# Correlation factor of a bound dopant–vacancy pair in the diamond lattice

I want the diffusion coefficient of a substitutional dopant that carries one vacancy with it through a diamond lattice. The dopant moves by exchanging places with the vacancy, and each exchange leaves the vacancy in position to undo it. I therefore need the rate at which the vacancy gets round to another side of the dopant, and the correlation that this leaves between successive dopant jumps.

## Premises and definitions

1. **Lattice.** The crystal is an infinite, rigid, unstrained diamond lattice with cubic lattice constant $a$. It contains one dopant atom and one vacancy.
2. **Jumps.** The vacancy jumps along bonds. The jumps are instantaneous and form a Markov process with constant rates, each rate being counted per bond.
3. **Symmetry.** The rates are fixed by the neighbour shells, counted from the dopant, that a jump connects, and they are the same whichever sublattice the dopant occupies. A first-shell vacancy exchanges with the dopant at rate $w$. Jumps from the first shell to the second have rate $w_{12}$, and the reverse jumps $w_{21}$. Between the second and third shells the rates are $w_{23}$ and $w_{32}$. All five are positive and finite unless I take a limit.
4. **Binding.** The pair does not dissociate: every jump that would take the vacancy beyond the third shell has rate zero.

Let $\mathbf s_n$ be the $n$th jump of the dopant. Its length is the bond length $d$. The displacement after $N$ jumps is $\mathbf X_N=\mathbf s_1+\dots+\mathbf s_N$, and the displacement after a time $t$ is $\mathbf X(t)$. I define the correlation factor and the diffusion coefficient by

$$f=\lim_{N\to\infty}\frac{\langle|\mathbf X_N|^2\rangle}{Nd^2},\qquad D=\lim_{t\to\infty}\frac{\langle|\mathbf X(t)|^2\rangle}{6t}. \tag{1}$$

Uncorrelated jumps give $f=1$. Cubic symmetry makes the diffusion tensor isotropic, so one coefficient describes it. By premise 4 the vacancy stays within a fixed distance of the dopant, so $D$ is also the diffusion coefficient of the pair.

## The sites open to the vacancy

I call the two sublattices A and B. The bonds leaving an A site are

$$\mathbf b_1=\tfrac a4(1,1,1),\quad \mathbf b_2=\tfrac a4(1,-1,-1),\quad \mathbf b_3=\tfrac a4(-1,1,-1),\quad \mathbf b_4=\tfrac a4(-1,-1,1),$$

and those leaving a B site are $-\mathbf b_i$. From the components,

$$d^2=\frac{3a^2}{16},\qquad \mathbf b_i\cdot\mathbf b_j=-\frac{d^2}{3}\quad(i\ne j),\qquad \sum_{i=1}^4\mathbf b_i=0. \tag{2}$$

I put the dopant on an A site at the origin; for a B site all vectors change sign. Walking outward means alternately adding and subtracting bond vectors. With $i,j,k,l$ all different, this gives the following shells, where squared distances are in units of $(a/4)^2$.

| Shell | Position | Number of sites | Squared distance | Neighbours open to the vacancy |
|---|---|---|---|---|
| 1 | $\mathbf b_i$ | 4 | 3 | the dopant site and three sites $\mathbf b_i-\mathbf b_j$ |
| 2 | $\mathbf b_i-\mathbf b_j$ | 12 | 8 | $\mathbf b_i$ and two sites $\mathbf b_i-\mathbf b_j+\mathbf b_k$ |
| 3 | $\mathbf b_i-\mathbf b_j+\mathbf b_k$ | 12 | 11 | $\mathbf b_i-\mathbf b_j$ and $\mathbf b_k-\mathbf b_j$ |

The remaining neighbour of a second-shell site is $2\mathbf b_i-\mathbf b_j$, at squared distance 19. The remaining two of a third-shell site are $\mathbf b_i+\mathbf b_k-\mathbf b_j-\mathbf b_l$ and $\mathbf b_i+\mathbf b_k-2\mathbf b_j$, at 16 and 24. Premise 4 closes all of these.

Each second-shell site touches a single first-shell site, and no bond joins two sites of the same shell. A vacancy that turns back at the second shell therefore returns to the site it left. To reach another first-shell site without an exchange, it has to pass through the third shell. The shortest such route is

$$\mathbf b_i\;\to\;\mathbf b_i-\mathbf b_j\;\to\;\mathbf b_i-\mathbf b_j+\mathbf b_k\;\to\;\mathbf b_k-\mathbf b_j\;\to\;\mathbf b_k,$$

and these five sites together with the dopant form a six-membered ring.

The table also shows that the subtracted index $j$ is conserved in jumps between the second and third shells. For fixed $j$ there are three sites of each of these shells, joined alternately into a closed hexagon. The 24 outer sites thus fall into four hexagons with no bonds between them. Hexagon $j$ has three exits, which lead to the three first-shell sites other than $\mathbf b_j$.

## The reorientation rate

An excursion begins when the vacancy leaves the first shell for the second, and ends when it next enters the first shell. I call it a reorientation if it ends on a different site from the one where it began. I define $R$ as the total rate at which reorientations begin, per unit time spent in the first shell.

Consider a vacancy on a second-shell site of some hexagon. Let $x$ be the probability that it leaves the hexagon by the exit attached to that site, and $y$ the probability that it leaves by a specified one of the other two. These two are equivalent by symmetry. The hexagon is finite and $w_{21}>0$, so the vacancy leaves with probability one and

$$x+2y=1.$$

The next jump goes to the first shell at rate $w_{21}$, or to either of two third-shell sites at rate $w_{23}$ each. From a third-shell site the vacancy goes back or goes on with probability $1/2$, whatever the value of $w_{32}$.

I now condition on this jump, taking as target an exit that is not attached to the starting site. The direct jump to the first shell misses the target. One third-shell site lies between the start and the site attached to the target, and gives success with probability $(y+x)/2$. The other lies between two sites that are both unattached to the target, and gives success with probability $y$. Hence

$$(w_{21}+2w_{23})\,y=w_{23}\,\frac{x+y}{2}+w_{23}\,y.$$

Substituting $x=1-2y$ gives $(w_{21}+w_{23})y=w_{23}(1-y)/2$, so

$$y=\frac{w_{23}}{2w_{21}+3w_{23}}. \tag{3}$$

From $\mathbf b_i$ the vacancy enters each of the three hexagons $j\ne i$ at rate $w_{12}$. A specified other site $\mathbf b_k$ is an exit of the two hexagons with $j\ne i,k$, so it is reached at rate $2w_{12}y$. This is the same for all three choices of $k$. Each is therefore reached at rate $R/3$, with

$$R=6w_{12}\,y=\frac{6w_{12}w_{23}}{2w_{21}+3w_{23}}. \tag{4}$$

## The direction of the next exchange

I label a first-shell configuration by $(\sigma,i)$, meaning that the vacancy lies at $\sigma\mathbf b_i$ from the dopant, with $\sigma=+1$ for a dopant on A and $\sigma=-1$ for a dopant on B. An exchange moves the dopant by $\sigma\mathbf b_i$ and leaves the vacancy at $-\sigma\mathbf b_i$ from its new position. So an exchange reverses $\sigma$ and keeps $i$, while a reorientation keeps $\sigma$ and changes $i$.

An excursion that returns to its starting site restores the configuration, and by premise 2 it has no effect on what follows. Discarding these excursions, the next event is an exchange with probability $w/(w+R)$ and a reorientation with probability $R/(w+R)$. The duration of the excursions does not enter these probabilities.

Let $P_s$ be the probability that the next exchange uses the bond on which the vacancy now sits, and $P_o$ the probability that it uses a specified one of the other three. Then $P_s+3P_o=1$. The present bond is used either at once or after a reorientation, and after a reorientation it has become one of the other three. Thus

$$P_s=\frac{w}{w+R}+\frac{R}{w+R}\,P_o.$$

Inserting $P_o=(1-P_s)/3$ gives $(w+4R/3)P_s=w+R/3$, and so

$$P_s=\frac{3w+R}{3w+4R},\qquad P_o=\frac{R}{3w+4R}. \tag{5}$$

Suppose the last jump was $\mathbf s_n=\sigma\mathbf b_i$. The configuration is then $(-\sigma,i)$. The next jump is $-\sigma\mathbf b_i$ with probability $P_s$, and $-\sigma\mathbf b_j$ with probability $P_o$ for each $j\ne i$. By (2) the three other bond vectors sum to $-\mathbf b_i$. The mean of the next jump, given the whole history up to jump $n$, is therefore

$$\langle\mathbf s_{n+1}\mid\text{history}\rangle=-\sigma(P_s-P_o)\,\mathbf b_i=c\,\mathbf s_n,\qquad c=-\frac{3w}{3w+4R}. \tag{6}$$

The number $c$ is the mean cosine of the angle between successive jumps. For positive $w$ and $R$ it lies strictly between $-1$ and $0$.

## Summing the correlations

Equation (6) holds for every history, so I can apply it repeatedly, averaging over the latest jump first. After $m$ applications the conditional mean of $\mathbf s_{n+m}$ is $c^m\mathbf s_n$, and hence

$$\langle\mathbf s_n\cdot\mathbf s_{n+m}\rangle=d^2c^m.$$

The square of $\mathbf X_N$ contains $N$ diagonal terms and $2(N-m)$ cross terms between jumps that are $m$ steps apart:

$$\frac{\langle|\mathbf X_N|^2\rangle}{d^2}=N+2\sum_{m=1}^{N-1}(N-m)\,c^m.$$

I write the weighted sum as a sum of geometric series,

$$\sum_{m=1}^{N-1}(N-m)\,c^m=\sum_{n=0}^{N-1}\frac{c\,(1-c^n)}{1-c}=\frac{Nc}{1-c}-\frac{c\,(1-c^N)}{(1-c)^2},$$

and obtain

$$\frac{\langle|\mathbf X_N|^2\rangle}{d^2}=N\,\frac{1+c}{1-c}-\frac{2c\,(1-c^N)}{(1-c)^2}. \tag{7}$$

The last term is bounded in $N$ and drops out of the limit (1), leaving $f=(1+c)/(1-c)$. From (6), $1+c=4R/(3w+4R)$ and $1-c=(6w+4R)/(3w+4R)$. Their ratio is the correlation factor of the bound pair under premises 1 to 4:

$$\boxed{f=\frac{2R}{2R+3w}} \tag{8}$$

## From jumps to elapsed time

The dopant can jump while the vacancy is in the first shell, so I need the fraction $p_1$ of the time spent there. Let $\pi_1,\pi_2,\pi_3$ be the stationary probabilities per site in the three shells. The flux on every bond balances if

$$\pi_2=\pi_1\frac{w_{12}}{w_{21}},\qquad \pi_3=\pi_2\frac{w_{23}}{w_{32}}.$$

Exchanges connect $(\sigma,i)$ and $(-\sigma,i)$ at the same rate in both directions, so they balance when the two sublattices have equal weight. The configurations form a finite irreducible Markov chain, which makes this stationary distribution unique. Normalising with $4\pi_1+12\pi_2+12\pi_3=1$, I find

$$p_1=4\pi_1=\left(1+3\,\frac{w_{12}}{w_{21}}+3\,\frac{w_{12}w_{23}}{w_{21}w_{32}}\right)^{-1}. \tag{9}$$

In the stationary state the number $N(t)$ of exchanges up to time $t$ has mean $p_1wt$.

The direction of a jump is correlated with the waiting time before it, so replacing $N$ by its mean in (7) needs an argument. I introduce the shifted position

$$\mathbf Y_n=\mathbf X_n+\frac{c}{1-c}\,\mathbf s_n,\qquad \mathbf Y_{n+1}-\mathbf Y_n=\frac{\mathbf s_{n+1}-c\,\mathbf s_n}{1-c}.$$

By (6) each increment has zero conditional mean, so $\mathbf Y_n$ is a martingale. The conditional mean square of an increment is

$$\frac{d^2(1-2c^2+c^2)}{(1-c)^2}=d^2\,\frac{1+c}{1-c}=fd^2,$$

whatever the history. The index $N(t)+1$ of the first exchange after time $t$ is a stopping time with finite mean, and the increments are bounded. The optional stopping theorem then gives

$$\langle|\mathbf Y_{N(t)+1}-\mathbf Y_1|^2\rangle=fd^2\,\langle N(t)\rangle=fd^2p_1wt.$$

The vector on the left differs from $\mathbf X(t)$ by a vector of bounded length. Their mean squares therefore differ by terms that grow no faster than $\sqrt t$, which vanish in the limit (1). With (2) and (8),

$$D=\frac{d^2}{6}\,p_1wf=\frac{a^2p_1}{32}\,\frac{2Rw}{2R+3w}. \tag{10}$$

## Which process limits the pair

Neither $R$ nor $p_1$ contains $w$, so I can vary the exchange rate with both held fixed. For $w\ll R$, equation (8) gives $f\to1$, and $D$ approaches the uncorrelated value $D_0=a^2p_1w/32$. For $w\gg R$ it gives $f\simeq 2R/(3w)$. The exchange rate then cancels from (10), and $D$ tends to

$$D_\infty=\frac{p_1Rd^2}{9}=\frac{p_1Ra^2}{48}. \tag{11}$$

At any ratio of the rates, (10) can be written as

$$D=fD_0=(1-f)\,D_\infty. \tag{12}$$

So $D_\infty$ is an upper bound set by motion round the rings, and $f$ is the fraction by which $D$ falls short of it. As $w_{23}\to0$, both $R$ and $D$ vanish. In that limit $c=-1$, and (7) alternates between 1 and 0: the dopant moves back and forth on one bond.

I can recover (11) by following the midpoint of the dopant–vacancy bond. A reorientation from $i$ to $j$ shifts it by $\sigma(\mathbf b_j-\mathbf b_i)/2$, whose squared length is $2d^2/3$ by (2). For $w\to\infty$ the dopant is equally likely to be at either end of the bond when the reorientation begins. Both signs of $\sigma$ are then equally likely, and successive shifts are uncorrelated. They occur with frequency $p_1R$, which gives $\tfrac16\,p_1R\cdot\tfrac23d^2=p_1Rd^2/9$, in agreement with (11).

## Thermally activated rates

To introduce temperature I add a fifth premise: all rates have Arrhenius form with one attempt frequency $\nu$, and $\nu$, $a$ and the energies below are independent of temperature. I measure energies from the first-shell configuration. The second and third shells lie at $E_2$ and $E_3$. The saddle points lie at $S_x$ for exchange, $S_{12}$ between the first and second shells, and $S_{23}$ between the second and third. With $\beta=1/(k_BT)$,

$$w=\nu e^{-\beta S_x},\qquad w_{12}=\nu e^{-\beta S_{12}},\qquad w_{21}=\nu e^{-\beta(S_{12}-E_2)},$$

$$w_{23}=\nu e^{-\beta(S_{23}-E_2)},\qquad w_{32}=\nu e^{-\beta(S_{23}-E_3)}.$$

Equations (8) and (4) turn the reciprocal of $wf$ into a sum of three terms:

$$\frac1{wf}=\frac1w+\frac{3}{2R}=\frac1w+\frac{3}{4w_{12}}+\frac{w_{21}}{2w_{12}w_{23}}.$$

The energy $E_2$ cancels in the last term, and (10) becomes

$$D=\frac{a^2\nu}{32\,ZG},\qquad Z=1+3e^{-\beta E_2}+3e^{-\beta E_3},\qquad G=e^{\beta S_x}+\tfrac34e^{\beta S_{12}}+\tfrac12e^{\beta S_{23}}, \tag{13}$$

where $Z=1/p_1$. Let $g_x$, $g_{12}$ and $g_{23}$ be the fractions that the three terms contribute to $G$. Since $G=\nu/(wf)$, the first of them is $g_x=f$. Differentiating the logarithm of (13) gives the activation energy of pair diffusion,

$$Q=-\frac{d\ln D}{d\beta}=f\,S_x+g_{12}S_{12}+g_{23}S_{23}-\frac{3E_2e^{-\beta E_2}+3E_3e^{-\beta E_3}}{Z}. \tag{14}$$

This is a weighted mean of the saddle energies minus the mean energy of the pair. The exchange barrier enters with weight $f$.

## Illustration: a model arsenic–vacancy pair in silicon at 1000 °C

I take $T$ = 1273.15 K, so that $k_BT$ = 0.110 eV. For the attempt frequency I assume $\nu=k_B\Theta_D/h$, with $h$ Planck's constant and the compiled Debye temperature of silicon, $\Theta_D$ = 645 K (Råsander 2015). This gives $\nu$ = 1.34 × 10¹³ s⁻¹.

The other parameters are assumed: a lattice constant $a$ = 0.54 nm, shell energies $E_2$ = 0.5 eV and $E_3$ = 0.7 eV, and saddle energies $S_x$ = 0.6 eV, $S_{12}$ = 0.9 eV and $S_{23}$ = 1.2 eV. The results belong to this model pair, which stays bound by premise 4.

| Quantity | Source | Value |
|---|---|---|
| $w$ | Arrhenius form | 5.67 × 10¹⁰ s⁻¹ |
| $w_{12}$ | Arrhenius form | 3.68 × 10⁹ s⁻¹ |
| $w_{21}$ | Arrhenius form | 3.51 × 10¹¹ s⁻¹ |
| $w_{23}$ | Arrhenius form | 2.28 × 10¹⁰ s⁻¹ |
| $w_{32}$ | Arrhenius form | 1.41 × 10¹¹ s⁻¹ |
| $y$ | (3) | 0.0296 |
| $R$ | (4) | 6.53 × 10⁸ s⁻¹ |
| $P_s$ | (5) | 0.9886 |
| $c$ | (6) | -0.9849 |
| $f$ | (8) | 0.00762 |
| $p_1$ | (9) | 0.965 |
| $D$ | (10) | 3.80 × 10⁻⁸ cm²/s |

The dopant makes on average $w/R$ = 86.8 exchanges per reorientation, and a jump is reversed by the next one with probability 98.9 %. Treating the jumps as uncorrelated would give $D_0$ = 4.98 × 10⁻⁶ cm²/s, too large by a factor of 131. The ring-limited bound is $D_\infty$ = 3.83 × 10⁻⁸ cm²/s, so making the exchange infinitely fast would raise $D$ by 0.77 %.

In $G$, the exchange contributes 0.8 %, the saddle between the first and second shells 8.8 %, and the saddle between the second and third shells 90.4 %. Equation (14) gives $Q$ = 1.15 eV, closer to $S_{23}$ than to either of the other saddle energies. The diffusion of this model pair is limited by the passage of the vacancy through the third-neighbour sites of the rings.

The plateau at $D_\infty$ shows this limit when $D$ from (10) is plotted against the exchange rate $w$, with $R$ = 6.53 × 10⁸ s⁻¹ and $p_1$ = 0.965 held at their values for 1000 °C. For slow exchange $D$ follows the uncorrelated line $D_0$, and it bends over near $w=2R/3$ = 4.35 × 10⁸ s⁻¹, where $D_0=D_\infty$ and $f=1/2$. The model pair, at $w$ = 5.67 × 10¹⁰ s⁻¹, lies far out on the plateau.

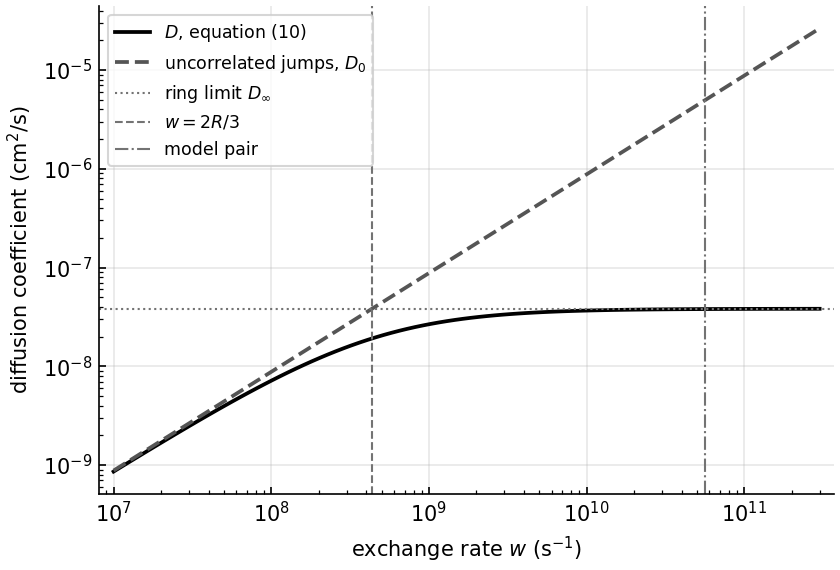

